\section*{Office hours: the isotherm of $k$-site molecules on a row}

\textbf{Lecturer.} Take a straight row of $M$ equivalent adsorption sites. Each molecule is a rigid rod that covers $k$ consecutive sites, where $k\ge 1$ is a whole number. No site belongs to two rods, no rod hangs over an end of the row, and rods exert no other forces on each other. Neighbouring rows do not matter. The row is in equilibrium at temperature $T$ with an ideal gas of the same molecules at pressure $p$. If $\theta$ is the fraction of sites covered, then for a long row
\begin{equation}
Kp=\frac{\theta}{k}\,\frac{\left[1-(k-1)\theta/k\right]^{k-1}}{(1-\theta)^k}.
\label{eq:iso}
\end{equation}

\textbf{Student.} Before I accept the right-hand side, what is $K$? I could hide any factor of $k$ in it.

\textbf{Lecturer.} Then we fix it first. Let $q_a$ be the partition function of one rod on a specified block of $k$ sites. It contains the binding energy, the vibrations and any distinguishable end-for-end orientations. By our premises it depends neither on the position of the block nor on the other rods. Let $q_g$ be the internal partition function of a gas molecule, with the same zero of energy, and $m$ its mass. For $N_g$ gas molecules in a volume $V$,
\begin{equation}
Q_g=\frac{1}{N_g!}\left(\frac{Vq_g}{\Lambda^3}\right)^{N_g},\qquad
\Lambda=\frac{h}{\sqrt{2\pi m k_BT}} .
\end{equation}
For large $N_g$, the chemical potential $\mu=-k_BT\,\partial\ln Q_g/\partial N_g$ is $-k_BT\ln[Vq_g/(N_g\Lambda^3)]$. With $pV=N_gk_BT$ this gives
\begin{equation}
e^{\mu/k_BT}=\frac{p\Lambda^3}{k_BT\,q_g}.
\end{equation}
In the grand canonical ensemble, an arrangement of $N$ rods has the weight $(q_a e^{\mu/k_BT})^N$. Call the factor per rod $z$:
\begin{equation}
z=Kp,\qquad K=\frac{q_a\Lambda^3}{k_BT\,q_g}.
\label{eq:K}
\end{equation}
So $K$ belongs to one placement of one rod, and it depends on temperature but not on pressure.

\textbf{Student.} Fine. The remaining problem is to sum $z^N$ over all arrangements. For a long row that looks hopeless without an approximation.

\textbf{Lecturer.} Let $\Xi_M$ be that sum for a row of $M$ sites. Look at the last site. If it is empty, the other $M-1$ sites are arranged freely. If it is covered, the rod on it occupies the last $k$ sites, contributes $z$, and leaves $M-k$ sites. These two cases exclude each other and exhaust all arrangements, so
\begin{equation}
\Xi_M=\Xi_{M-1}+z\,\Xi_{M-k}\quad(M\ge k),\qquad
\Xi_0=\dots=\Xi_{k-1}=1 .
\label{eq:rec}
\end{equation}
The starting values hold because a row shorter than $k$ admits no rod.

\textbf{Student.} Let me test that with $k=3$. The recurrence gives $\Xi_3=1+z$, $\Xi_4=1+2z$, $\Xi_5=1+3z$, $\Xi_6=1+4z+z^2$, and then $\Xi_7=\Xi_6+z\Xi_4=1+5z+3z^2$. By hand, on seven sites one rod has five positions. Two rods leave one empty site, which can be left of both, between them or right of both. That is three arrangements, so the count agrees.

\textbf{Lecturer.} Now we need the growth of $\Xi_M$ with $M$. Try a power $y^M$ in the recurrence. It is a solution if
\begin{equation}
y^{k-1}(y-1)=z .
\label{eq:char}
\end{equation}
For real $y>1$ the left side rises continuously and strictly from $0$ to infinity. Since $z>0$, there is one root greater than 1. Call it $x$.

\textbf{Student.} There are $k$ roots, and some may be complex. Why should I ignore the others?

\textbf{Lecturer.} Because each has a smaller modulus. Let $y$ be another root. If $|y|\le 1$, then $|y|<x$ already. If $|y|>1$, use $|y-1|\ge |y|-1$:
\begin{equation}
z=|y|^{k-1}|y-1|\ \ge\ |y|^{k-1}\left(|y|-1\right).
\end{equation}
The function on the right is strictly increasing in $|y|$ and equals $z$ at $|y|=x$, so $|y|\le x$. Equality would require $|y-1|=|y|-1$, which for $|y|>1$ means that $y$ is real and positive. Then $y=x$, contrary to the assumption.

\textbf{Student.} The root $x$ could still be a double root, or its coefficient could vanish for these starting values.

\textbf{Lecturer.} The derivative of $y^k-y^{k-1}-z$ at $x$ is $x^{k-2}(kx-k+1)$. It is positive because $x>1$, so the root is simple. For the coefficient, we show by induction that
\begin{equation}
\Xi_M\ge x^{M-k+1}.
\label{eq:low}
\end{equation}
For $M=0,\dots,k-1$ the exponent is zero or negative and $\Xi_M=1$, so the bound holds. If it holds for all shorter rows, the recurrence gives
\begin{equation}
\Xi_M\ge x^{M-k}+z\,x^{M-2k+1}
=x^{M-2k+1}\left(x^{k-1}+z\right)=x^{M-k+1},
\end{equation}
where the last step uses $x^{k-1}+z=x^k$. The general solution of (\ref{eq:rec}) is a sum of powers of the roots, with polynomial factors in $M$ for repeated ones. After division by $x^M$, every term from another root tends to zero. Hence
\begin{equation}
\frac{\Xi_M}{x^M}\longrightarrow A\qquad(M\to\infty),
\label{eq:A}
\end{equation}
and (\ref{eq:low}) gives $A\ge x^{1-k}>0$.

\textbf{Student.} You have introduced an unknown constant $A$. I suppose we now have to compute it from the starting values.

\textbf{Lecturer.} It will cancel. Pick a site with $L$ sites to its left and $R$ to its right, so that $L+R=M-1$. If this site is empty, no rod crosses it, and the two sides are arranged independently. The probability that it is empty is therefore
\begin{equation}
P_1=\frac{\Xi_L\,\Xi_R}{\Xi_M}\longrightarrow
\frac{A x^{L}\,A x^{R}}{A x^{M}}=\frac{A}{x}
\label{eq:empty}
\end{equation}
when $L$ and $R$ both grow without bound. Now choose a block of $k$ sites and ask for a rod exactly on it. The rod contributes $z$, and the two sides have $M-k$ sites together:
\begin{equation}
P_{\mathrm{rod}}=\frac{z\,\Xi_L\,\Xi_R}{\Xi_M}\longrightarrow
\frac{zA}{x^k}.
\label{eq:rod}
\end{equation}

\textbf{Student.} But $\theta$ is an average over the whole row, and you are describing a site deep inside it. The ends are different.

\textbf{Lecturer.} They are, so bound their contribution. Set aside the sites within a distance $\varepsilon M$ of either end. They are at most a fraction of about $2\varepsilon$ of the row, and each has an occupation probability between 0 and 1. For every other site both $L$ and $R$ are at least about $\varepsilon M$, so the limits hold uniformly there. Let $M\to\infty$ first and $\varepsilon\to0$ afterwards: the row average equals the interior value.

An interior site is covered in $k$ mutually exclusive ways, since it can be the first, second, up to the $k$th site of its rod. Thus
\begin{equation}
1-\theta=\frac{A}{x},\qquad \theta=\frac{kzA}{x^k}.
\end{equation}
Divide the second relation by the first, then use $z=x^{k-1}(x-1)$:
\begin{equation}
\frac{\theta}{1-\theta}=\frac{kz}{x^{k-1}}=k(x-1).
\label{eq:ratio}
\end{equation}

\textbf{Student.} So $A$ is gone, and I can solve for $x$:
\begin{equation}
x=1+\frac{\theta}{k(1-\theta)}
=\frac{1-\theta+\theta/k}{1-\theta}
=\frac{1-(k-1)\theta/k}{1-\theta}.
\label{eq:x}
\end{equation}

\textbf{Lecturer.} Put both forms into $z=x^{k-1}(x-1)$:
\begin{equation}
Kp=\left[\frac{1-(k-1)\theta/k}{1-\theta}\right]^{k-1}
\frac{\theta}{k(1-\theta)} .
\end{equation}
Collecting the powers of $1-\theta$ gives (\ref{eq:iso}). The derivation used a long row but no approximation to the correlations between rods.

\textbf{Student.} Does a given pressure fix a single coverage?

\textbf{Lecturer.} Yes. The root $x$ rises strictly with $z$, and (\ref{eq:ratio}) makes $\theta$ rise strictly with $x$. As $p$ goes from zero to infinity, $x$ goes from 1 to infinity and $\theta$ from 0 to 1. There is no jump in coverage at any finite pressure.

\textbf{Student.} I would have written something simpler. Molecules leave in proportion to $\theta/k$. They land in proportion to $p$ times the chance that $k$ sites are free, which is $(1-\theta)^k$. That gives $Kp=(\theta/k)/(1-\theta)^k$, without your square bracket.

\textbf{Lecturer.} Your balance is right, but your probability is not. Repeat the argument of (\ref{eq:empty}) for $k$ consecutive free sites. The two sides again have $M-k$ sites together, so
\begin{equation}
P_k=\frac{A}{x^k}=\frac{1-\theta}{x^{k-1}},\qquad
\frac{\theta}{k}=Kp\,P_k .
\label{eq:free}
\end{equation}
The second relation is your balance, and it follows from (\ref{eq:rod}). The first says that, once a site is known to be empty, each further site in the run is empty with probability $1/x$. From (\ref{eq:x}),
\begin{equation}
\frac1x=\frac{1-\theta}{1-\theta+\theta/k}.
\end{equation}
For $k>1$ and $0<\theta<1$ the denominator is less than 1, so $1/x>1-\theta$. Empty sites therefore favour empty neighbours, and your independent sites underestimate the room for landing. The square bracket is the correction.

\textbf{Student.} Then let me try from the other side. I cut the row into fixed blocks of $k$ sites and use Langmuir's isotherm for the blocks. A block offers one placement, while your long row has $k$ starting positions for every $k$ sites. So I give each block the constant $kK$ instead of $K$, to match your row at low pressure: $\theta/(1-\theta)=kKp$. Then both isotherms start as $\theta\approx kKp$.

\textbf{Lecturer.} They agree to first order. Write $\nu=\theta/k$ for the number of rods per site and expand both isotherms:
\begin{equation}
Kp=\nu\left[1+(2k-1)\nu+\dots\right],\qquad
Kp=\nu\left[1+k\nu+\dots\right].
\label{eq:virial}
\end{equation}
The first is the row. Its coefficient is $k^2-(k-1)^2=2k-1$, where $k^2$ comes from $(1-k\nu)^{-k}$ and $-(k-1)^2$ from $[1-(k-1)\nu]^{k-1}$. The second is your set of blocks.

\textbf{Student.} Can I see the $2k-1$ without expanding?

\textbf{Lecturer.} Count the starting positions that one rod forbids to another. They are its own starting site, $k-1$ positions to the left and $k-1$ to the right, which makes $2k-1$. In your model a rod forbids one block, which with the constant $kK$ has the weight of $k$ placements. Equation (\ref{eq:ratio}) also settles the comparison at every pressure. Since $x>1$, for $k>1$
\begin{equation}
\frac{\theta}{1-\theta}=\frac{kKp}{x^{k-1}}<kKp ,
\end{equation}
so the free row has a lower coverage than the blocks with the constant $kK$. For $k=1$ the two isotherms coincide.

\textbf{Student.} And near a full row? The missing places should be hard to fill.

\textbf{Lecturer.} Let $\theta\to1$ in (\ref{eq:iso}). The square bracket tends to $1/k$, so
\begin{equation}
Kp\,\left[k(1-\theta)\right]^k\longrightarrow 1,\qquad
1-\theta\simeq\frac{1}{k\,(Kp)^{1/k}} .
\end{equation}
In this limit, halving the empty fraction takes a pressure larger by the factor $2^k$. 

\textbf{Student.} Give me numbers, then. Pentacene lying along the rows of Cu(110), say.

\textbf{Lecturer.} We treat it as a model. Each molecule is a rigid rod along a row, with an assumed length of $k=$ 6 sites. At the fixed temperature of the model we take an assumed constant $K$ of 10⁷ Pa$^{-1}$. The pressure is given as 10⁻⁶ Pa. Hence $Kp$ is 10.

\textbf{Student.} Do I have to solve (\ref{eq:iso}) for $\theta$ directly?

\textbf{Lecturer.} It is easier to solve $x^{k-1}(x-1)=Kp$ for the root above 1 and then use (\ref{eq:ratio}) in the form
\begin{equation}
\theta=\frac{k(x-1)}{1+k(x-1)} .
\end{equation}
The root is $x=$ 1.701, and the coverage is $\theta=$ 0.808. Your fixed blocks with the constant $kK$ would give 0.984 at the same pressure.

Solving $x^{k-1}(x-1)=Kp$ for the root above 1 and putting it into (\ref{eq:ratio}) at each pressure gives the isotherm of the free row, plotted here with $k=$ 6 and $K=$ 10⁷ Pa$^{-1}$ held fixed, beside your fixed blocks with the constant $kK$ and your earlier balance with independent sites. The three curves merge at low pressure. As the pressure rises they separate, with the free row below the blocks and above the independent sites.

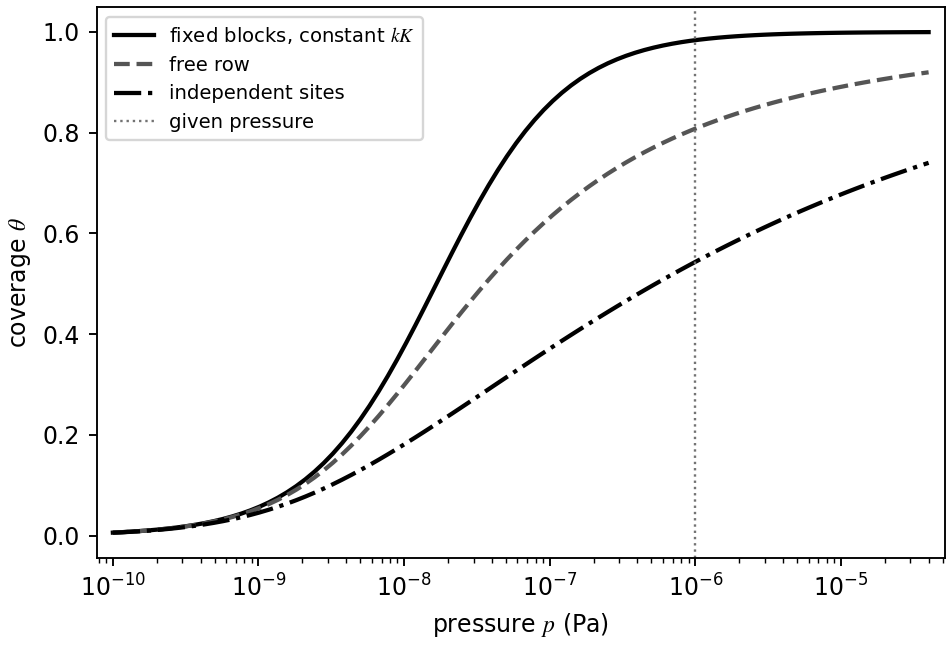

\textbf{Student.} So a fraction 0.192 of the sites is still empty. That sounds like plenty of room.

\textbf{Lecturer.} Look for room for a whole rod. By (\ref{eq:free}), a chosen block of $k$ sites is free with probability 0.0135. Independent sites at this coverage would give 5.01 × 10⁻⁵, which is too small by a factor of 269. As a check, $Kp\,P_k$ is 0.135, equal to the number of rods per site, $\theta/k$.

\textbf{Student.} And if the rod length is not quite what you assumed?

\textbf{Lecturer.} Keep $Kp$ fixed and change $k$ by one site either way. The model then gives
\begin{center}
\begin{tabular}{cc}
$k$ & $\theta$\\
\hline
5 & 0.8098\\
6 & 0.8080\\
7 & 0.8074
\end{tabular}
\end{center}
Over these three lengths the coverage falls as the rod gets longer, and the whole span in the table is 0.0024. These values belong to the model with the assumed $K$: at this pressure, its coverage depends little on which of the three lengths is chosen.